The harmonic potential theorem and its time-dependent Kohn–Sham form

1. Premises and conventions

I consider N nonrelativistic electrons of mass m and charge −e, with e > 0, moving in all of three-dimensional space. Spin labels are carried along unchanged and I do not write them. A dot denotes a time derivative, and every potential is the potential energy of one electron. The Hamiltonian is

H(t) = T + W + Σ_j v(r_j,t),  T = Σ_j p_j²/(2m),  W = Σ_(i<j) w(r_i − r_j),  (1)

with p_j = −iħ∇_j. I work from three premises.

P1. The pair interaction w is an even function of the separation vector, independent of time and spin. The Schrödinger equation has one solution for each initial state.

P2. The external potential is

v(r,t) = v₀(r) + eE(t)·r,  v₀(r) = ½ r·K·r.  (2)

K is a constant, real, symmetric, positive definite matrix. The electric field E(t) is uniform in space, bounded, piecewise continuous and zero for t < 0. I do not assume that it is weak.

P3. At t = 0 the system is in a normalised eigenstate Ψ₀ of the field-free Hamiltonian H₀, with energy U₀, density n₀(r), and finite kinetic and confinement energies. It may be the ground state or an excited state.

I take the coordinate axes a = 1, 2, 3 along the principal axes of K and write its eigenvalues, the spring constants, as K_a = mω_a².

2. Carrying a solution along an arbitrary path

I first prove a lemma for a general potential, because I shall need it for both the interacting and the Kohn–Sham system. Let Ψ solve iħ ∂Ψ/∂t = HΨ with any v(r,t) in (1). Let x(t) be a path with continuous velocity and piecewise continuous acceleration, and let S(t) be a real differentiable function. I define

Ψˣ(r₁,…,r_N,t) = exp(iθ) Ψ(r₁ − x,…,r_N − x,t),
ħθ = mẋ·Σ_j r_j − NS.  (3)

All electrons are shifted alike and θ is real and symmetric in their coordinates, so Ψˣ is normalised and antisymmetric. I want the potential in which it solves the Schrödinger equation.

The time derivative acts on the explicit time argument of Ψ, on the shifted coordinates and on the phase. With Ψ and its derivatives evaluated at the shifted coordinates, these three contributions are

iħ ∂Ψˣ/∂t = exp(iθ) [iħ ∂Ψ/∂t + ẋ·Σ_j p_jΨ + (NṠ − mẍ·Σ_j r_j)Ψ].  (4)

Moving p_j through the phase factor replaces it by p_j + mẋ. Squaring and summing gives

TΨˣ = exp(iθ) [TΨ + ẋ·Σ_j p_jΨ + ½Nmẋ²Ψ].  (5)

The interaction is unchanged by the common shift, since (r_i − x) − (r_j − x) = r_i − r_j. When I subtract (5) and WΨˣ from (4), the terms in ẋ·p_j cancel. The Schrödinger equation for Ψ turns (iħ ∂/∂t − T − W)Ψ into Σ_j v(r_j − x,t)Ψ. What remains is a sum of one-electron terms,

(iħ ∂/∂t − T − W)Ψˣ = Σ_j vˣ(r_j,t) Ψˣ,
vˣ(r,t) = v(r − x,t) − mẍ·r + Ṡ − ½mẋ².  (6)

The phase drops out of |Ψˣ|² and adds mẋ to each momentum. The density n and the particle current density J therefore become

nˣ(r,t) = n(r − x,t),  Jˣ(r,t) = J(r − x,t) + ẋ n(r − x,t).  (7)

Equations (6) and (7) are the lemma. To carry a solution along x(t), I move its potential along and add the uniform force mẍ on each electron. The added terms contain neither w nor N, so they are the same for interacting and for independent electrons.

3. The theorem

I apply the lemma to the stationary solution Ψ = exp(−iU₀t/ħ)Ψ₀ in the potential v₀. Because K is symmetric,

v₀(r − x) = v₀(r) − (Kx)·r + ½ x·K·x.

This is the step that uses the harmonic form: the shift changes v₀ by a term linear in r and a term independent of r. Inserting it in (6) gives

vˣ(r,t) = v₀(r) − (Kx + mẍ)·r + [Ṡ − ½mẋ² + ½ x·K·x].  (8)

The path and the function S are still free. Expression (8) equals the potential (2) if I choose them to obey

mẍ = −Kx − eE(t),  (9)

Ṡ = ½mẋ² − ½ x·K·x.  (10)

With x(0) = 0, ẋ(0) = 0 and S(0) = 0, the state Ψˣ starts as Ψ₀. It then has the required initial value and solves the required equation, so by P1 it is the state of the system:

Ψ(r₁,…,r_N,t) = exp[(i/ħ)(mẋ·Σ_j r_j − NS − U₀t)] Ψ₀(r₁ − x,…,r_N − x).  (11)

By (7) its density is

n(r,t) = n₀(r − x(t)).  (12)

This is the harmonic potential theorem. The density moves without change of shape along the path of one classical particle in the same well and field. The interaction determines the shape n₀ but does not enter the path. I made no expansion in E, so the result holds at any field strength. In units with ħ = m = e = 1, equation (9) reads ẍ = −Kx − E(t).

Along the principal axes (9) separates, and the solution that starts from rest is

x_a(t) = −[e/(mω_a)] ∫₀ᵗ sin[ω_a(t − t′)] E_a(t′) dt′.  (13)

To verify it I differentiate twice. The first boundary term vanishes with the sine, and the second supplies −eE_a/m.

4. Dipole moment, energy and the sudden kick

Let P = Σ_j p_j and Q = Σ_j r_j. W commutes with Q, and it commutes with P because it is unchanged by a common shift. Hence

[H₀,Q] = −iħP/m,  [H₀,P] = iħKQ.

The expectation value of a commutator with H₀ vanishes in an eigenstate, and K is invertible. So ⟨P⟩ = 0 and ⟨Q⟩ = 0 in Ψ₀. The centre of the density (12) is therefore x(t), and the dipole moment is d = −Nex.

I define transforms by g(ω) = ∫₀^∞ exp(iωt) g(t) dt with Im ω > 0. Equation (9) then gives d_a(ω) = α_a(ω)E_a(ω), with

α_a(ω) = Ne²/[m(ω_a² − ω²)].  (14)

The dipole is linear in the field at every strength, and along each axis it has one resonance, at the bare frequency ω_a.

Taking the expectation value of H₀ in the state (11) amounts to replacing p_j by p_j + mẋ and r_j by r_j + x in the state Ψ₀. The cross terms are ẋ·⟨P⟩ and x·K·⟨Q⟩, and both vanish. This leaves

⟨H₀⟩ = U₀ + N(½mẋ² + ½ x·K·x).  (15)

I define a sudden kick as the limit of a rectangular pulse, E = −mu/(eτ) for 0 < t < τ and zero afterwards, with the velocity u held fixed. For t > τ, (13) gives

x_a(t) = [u_a/(ω_a²τ)] [cos ω_a(t − τ) − cos ω_a t].

During the pulse ẋ_a = u_a sin(ω_a t)/(ω_aτ), which is bounded in size by |u_a|. As τ → 0, therefore, x(τ) and S(τ) tend to zero while ẋ(τ) tends to u. By (11) the state just after the kick is exp(imu·Q/ħ)Ψ₀. For later times the limit of the path, and the integral of (10) along it, are

x_a(t) = (u_a/ω_a) sin ω_a t,  S(t) = Σ_a [mu_a²/(4ω_a)] sin 2ω_a t.  (16)

By (15) the kick deposits the energy ½Nmu².

5. The Kohn–Sham form

The time-dependent Kohn–Sham (TDKS) equations for N occupied spin orbitals are

iħ ∂φ_k/∂t = [−ħ²∇²/(2m) + v_s(r,t)] φ_k,  n = Σ_k |φ_k|²,
v_s = v + v_H + v_xc,  v_H(r,t) = ∫ w(r − r′) n(r′,t) d³r′.  (17)

Here v_H is the Hartree potential and v_xc the exchange-correlation potential. A function of time added to a potential changes the phase of the state and leaves the density alone. I write ≐ for equality up to such a function. I need two more premises.

P4. The density n₀ is that of a Slater determinant Φ₀ whose orbitals φ_k0 are eigenfunctions, with eigenvalues ε_k, in a static potential v_s0. The Hartree integral v_H0 of n₀ converges, and I define v_xc0 = v_s0 − v₀ − v_H0.

P5. In the interacting and in the Kohn–Sham system, the initial state and the density history fix the potential up to a function of time. This is the Runge–Gross theorem when the potentials have Taylor series in time about the initial instant and the density falls off fast enough for the surface term in that theorem to vanish. I take it as a premise for all the histories used below. I also assume that (17), with the functional in use, has one solution for each set of initial orbitals.

For a kick I start the clock just after the pulse. The initial states are then exp(imu·Q/ħ)Ψ₀ and exp(imu·Q/ħ)Φ₀, and the path is (16).

The lemma with w = 0 and N = 1 applies to each orbital. With x and S from (9) and (10), I form

φ_k(r,t) = exp[(i/ħ)(mẋ·r − S − ε_k t)] φ_k0(r − x).  (18)

These orbitals have the density n₀(r − x). By (6) they solve the one-electron equation in the potential

v_sˣ(r,t) = v₀(r − x) + v_H0(r − x) + v_xc0(r − x) − mẍ·r + Ṡ − ½mẋ².

By (8), (9) and (10), the first term and the last three add up to the external potential (2), so

v_sˣ(r,t) = v(r,t) + v_H0(r − x) + v_xc0(r − x).  (19)

I now compare (19) with the potential that (17) builds from the moving density. The substitution r″ = r′ − x in the Hartree integral gives

∫ w(r − r′) n₀(r′ − x) d³r′ = ∫ w(r − x − r″) n₀(r″) d³r″ = v_H0(r − x).  (20)

The Hartree potential thus follows the density rigidly. The two potentials agree if, on the history n₀(r − x(t)), the functional returns

v_xc(r,t) ≐ v_xc0(r − x(t)).  (21)

Condition (21) is sufficient. When it holds, the orbitals (18), up to a common time-dependent phase, solve (17) self-consistently, and by P5 they are its solution.

It is also necessary. If the TDKS density is n₀(r − x), then v_s and v_sˣ produce the same density from the same initial determinant, so v_s ≐ v_sˣ by P5. Subtracting v and (20) from both sides leaves (21).

The same two arguments apply to an approximate functional, with n₀, Φ₀ and v_xc0 taken from its own stationary self-consistent solution.

6. The invariance that guarantees the condition

Consider any density history n that is produced both by the interacting system, from a state Ψ(0) in a potential v, and by the Kohn–Sham system, from a determinant Φ(0) in a potential v_s. Neither potential needs to be harmonic. By P5 the exchange-correlation functional is defined, up to a function of time, by

v_xc[n;Ψ(0),Φ(0)] = v_s[n;Φ(0)] − v[n;Ψ(0)] − v_H[n].  (22)

I carry both systems along the same arbitrary path, with the same S. By the lemma, the history nˣ is produced from Ψˣ(0) by vˣ and from Φˣ(0) by v_sˣ. By P5 these are the potentials that enter (22) for nˣ. Both contain the same terms −mẍ·r + Ṡ − ½mẋ², which cancel in the difference:

v_sˣ(r,t) − vˣ(r,t) = v_s(r − x,t) − v(r − x,t).

The substitution used in (20) works for any density and gives v_H[nˣ](r,t) = v_H[n](r − x,t). Subtracting this as well, I obtain

v_xc[nˣ;Ψˣ(0),Φˣ(0)](r,t) ≐ v_xc[n;Ψ(0),Φ(0)](r − x(t),t).  (23)

This is generalised translational invariance: covariance under a time-dependent translation, accelerated ones included, with the initial states transformed along with the density. If x(0) and ẋ(0) vanish, the initial states are unchanged. For the kick, both acquire the factor exp(imu·Q/ħ).

On the stationary history n₀, with initial states Ψ₀ and Φ₀, definition (22) returns v_xc0 by P4. Inserting this history on the right of (23) gives (21). The functional (22) therefore reproduces the harmonic potential theorem.

The range of validity is set by the premises used. Results (9) to (16) rest on P1 to P3, the TDKS form rests on P1 to P5, and (23) rests on P1 and P5 for histories that both systems can produce.

7. What the condition demands of an approximation

An adiabatic approximation sets v_xc(r,t) = v_ad[n(·,t)](r), where v_ad = δU_xc/δn derives from an energy functional U_xc of the instantaneous density. Suppose that U_xc is unchanged when the density is shifted by a constant vector b. Taking the functional derivative of this equality gives

v_ad[n(· − b)](r) = v_ad[n](r − b).

At each instant I may put b = x(t), which yields (21). Every adiabatic approximation built on a translationally invariant U_xc thus obeys the theorem.

For a functional with memory, invariance under constant shifts is not enough. As a counterexample I take the frozen potential v_xc(r,t) = v_ad[n(·,0)](r), which remembers the initial density. Shifting the whole history by b shifts this potential by b, so it is translationally invariant in the ordinary sense. Yet it stays at v_xc0(r) while the density moves. It violates (21) unless v_xc0(r − x) − v_xc0(r) is independent of r.

Condition (21) also constrains linear response. I assume that v_xc can be linearised about n₀, which defines the kernel through

δv_xc(r,ω) = ∫ f_xc(r,r′,ω) δn(r′,ω) d³r′.

For a small displacement starting from rest, (12) gives δn = −x·∇n₀ and (21) gives δv_xc ≐ −x·∇v_xc0. Each component x_a(ω) can be chosen freely through the field, so its coefficients must agree:

∫ f_xc(r,r′,ω) ∂n₀(r′)/∂r′_a d³r′ = ∂v_xc0(r)/∂r_a + c_a(ω).  (24)

The term c_a is independent of r and expresses the freedom in ≐. Apart from it, the right side does not depend on frequency.

Suppose the kernel is local in space, f_xc = f(r,ω)δ(r − r′), with f∇n₀ tending to zero at large distance. Subtracting (24) at two frequencies ω and ω′ shows that [f(r,ω) − f(r,ω′)]∇n₀(r) is independent of r, and hence zero. The sum rule (24) therefore forbids any frequency dependence of such a kernel at points where ∇n₀ ≠ 0.

8. Illustration: a kicked anisotropic dot

I take a model semiconductor dot with two electrons in their singlet ground state. The effective mass is assumed to be m = 0.07 mₑ, with mₑ the free-electron mass. The assumed spring constants are K₁ = 0.01, K₂ = 0.02 and K₃ = 0.05 meV/nm². To have the Kohn–Sham potential in closed form, I assume the repulsion w(r) = −½κ|r|² with κ = 0.003 meV/nm². All the numbers below belong to this model.

In the coordinates R₊ = (r₁ + r₂)/√2 and R₋ = (r₁ − r₂)/√2 the interaction is −κ|R₋|². H₀ then separates into oscillators with frequencies ω_a for R₊ and ν_a for R₋, where

mν_a² = K_a − 2κ.

The pair is bound because 2κ is smaller than each K_a. The ground state is a product of Gaussians, with variances ħ/(2mω_a) and ħ/(2mν_a) in its probability density. Since r₁ = (R₊ + R₋)/√2, the density n₀ is a Gaussian with variances

σ_a² = [ħ/(4m)] (1/ω_a + 1/ν_a).

The doubly occupied Kohn–Sham orbital is √(n₀/2). It is the ground state of an oscillator whose frequencies satisfy ħ/(2mΩ_a) = σ_a², that is

Ω_a = 2ω_aν_a/(ω_a + ν_a),  v_s0 ≐ ½ Σ_a mΩ_a² r_a².

For a density of two electrons centred at y, the Hartree integral is v_H ≐ −κ|r − y|². Subtracting v₀ and v_H0 from v_s0 gives

v_xc0 ≐ ½ Σ_a k_a r_a²,  k_a = m(Ω_a² − ν_a²).  (25)

Each k_a is positive, because the harmonic mean Ω_a lies between ν_a and the larger ω_a.

To treat the rigidly following and the frozen potential together, I try a density n₀(r − y(t)) and write v_xc = v_xc0(r − λy). The value λ = 1 is condition (21), and λ = 0 is the frozen potential of section 7. After the kick,

v_s ≐ Σ_a [½mΩ_a² r_a² + (2κ − λk_a) y_a r_a].

This has the form (2), with spring constants mΩ_a² and with (2κ − λk_a)y_a in place of eE_a. By the theorem the orbital moves rigidly, which confirms the trial density. Self-consistency requires its displacement to be y. Using (9) and mΩ_a² + 2κ = K_a + k_a, I find

mÿ_a = −[K_a + (1 − λ)k_a] y_a.  (26)

For λ = 1 the interaction cancels and y is the path (16) of the interacting pair, although the orbital level spacings are ħΩ_a. For λ = 0 the path is y_a = (u_a/γ_a) sin γ_a t, with the higher frequencies γ_a = √[(K_a + k_a)/m].

As λ runs from the frozen potential to condition (21), the frequency in (26) exceeds ω_a by the fraction √[1 + (1 − λ)k_a/K_a] − 1, which I plot for the three axes with the spring constants K_a and κ = 0.003 meV/nm² held fixed. The shift is largest along the softest axis, where it starts from 9.6 percent, and it falls almost linearly with λ. All three curves reach zero, as the theorem requires, only at λ = 1, where v_xc follows the density rigidly.

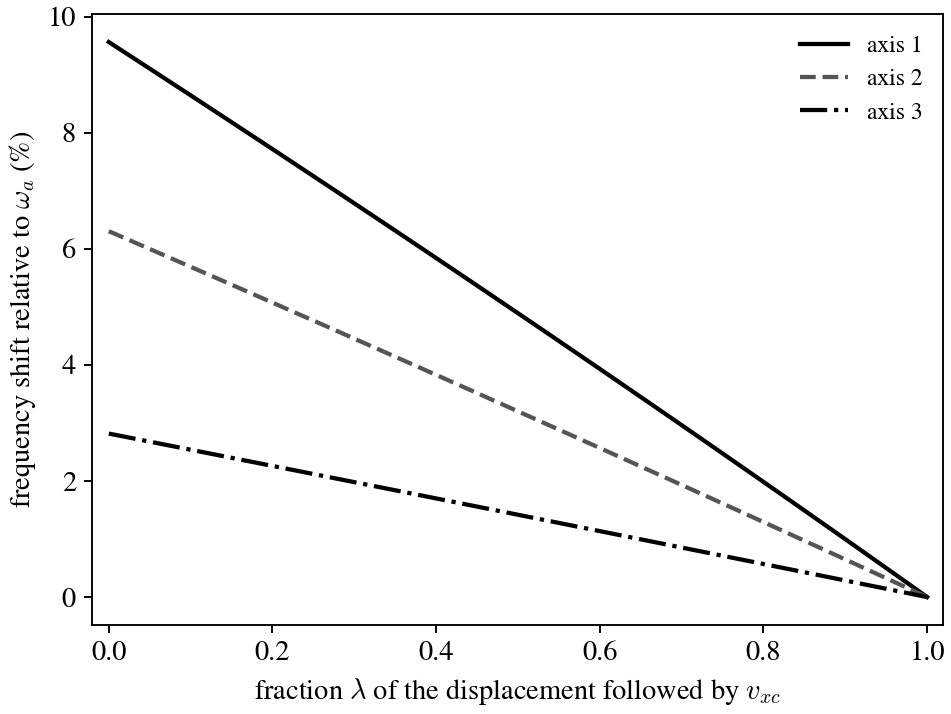

I choose a kick with u₁ = u₂ = u₃ = 100 nm/ps. It corresponds to a time integral of the field of −3.98 × 10⁻⁸ V·s/m along each axis. I evaluate the positions at t₁ = 1 ps. Each line lists axes 1, 2 and 3 in that order.

Bare quantum ħω_a: 3.30, 4.67, 7.38 meV
Kohn–Sham spacing ħΩ_a: 2.56, 4.25, 7.14 meV
Frozen-potential quantum ħγ_a: 3.61, 4.96, 7.59 meV
Density width σ_a: 14.6, 11.3, 8.73 nm
Amplitude u_a/ω_a: 19.9, 14.1, 8.92 nm
Centre at t₁, from (16) or from (26) with λ = 1: −19.1, 10.2, −8.72 nm
Centre at t₁, from (26) with λ = 0: −13.0, 12.6, −7.49 nm

The kick deposits 11.9 meV, and along each axis the amplitude exceeds the width of the density. The probability of remaining in the ground state is |⟨exp(imu·Q/ħ)⟩|², taken in Ψ₀. With Q = √2 R₊, the Gaussian average gives exp[−Σ_a mu_a²/(ħω_a)] = 0.0744, which is less than a tenth.

Under this strong excitation the density keeps its three widths, and the TDKS equations with condition (21) move its centre at the three bare frequencies. The frozen potential, though invariant under constant shifts, raises those frequencies by 9.6, 6.3 and 2.8 percent.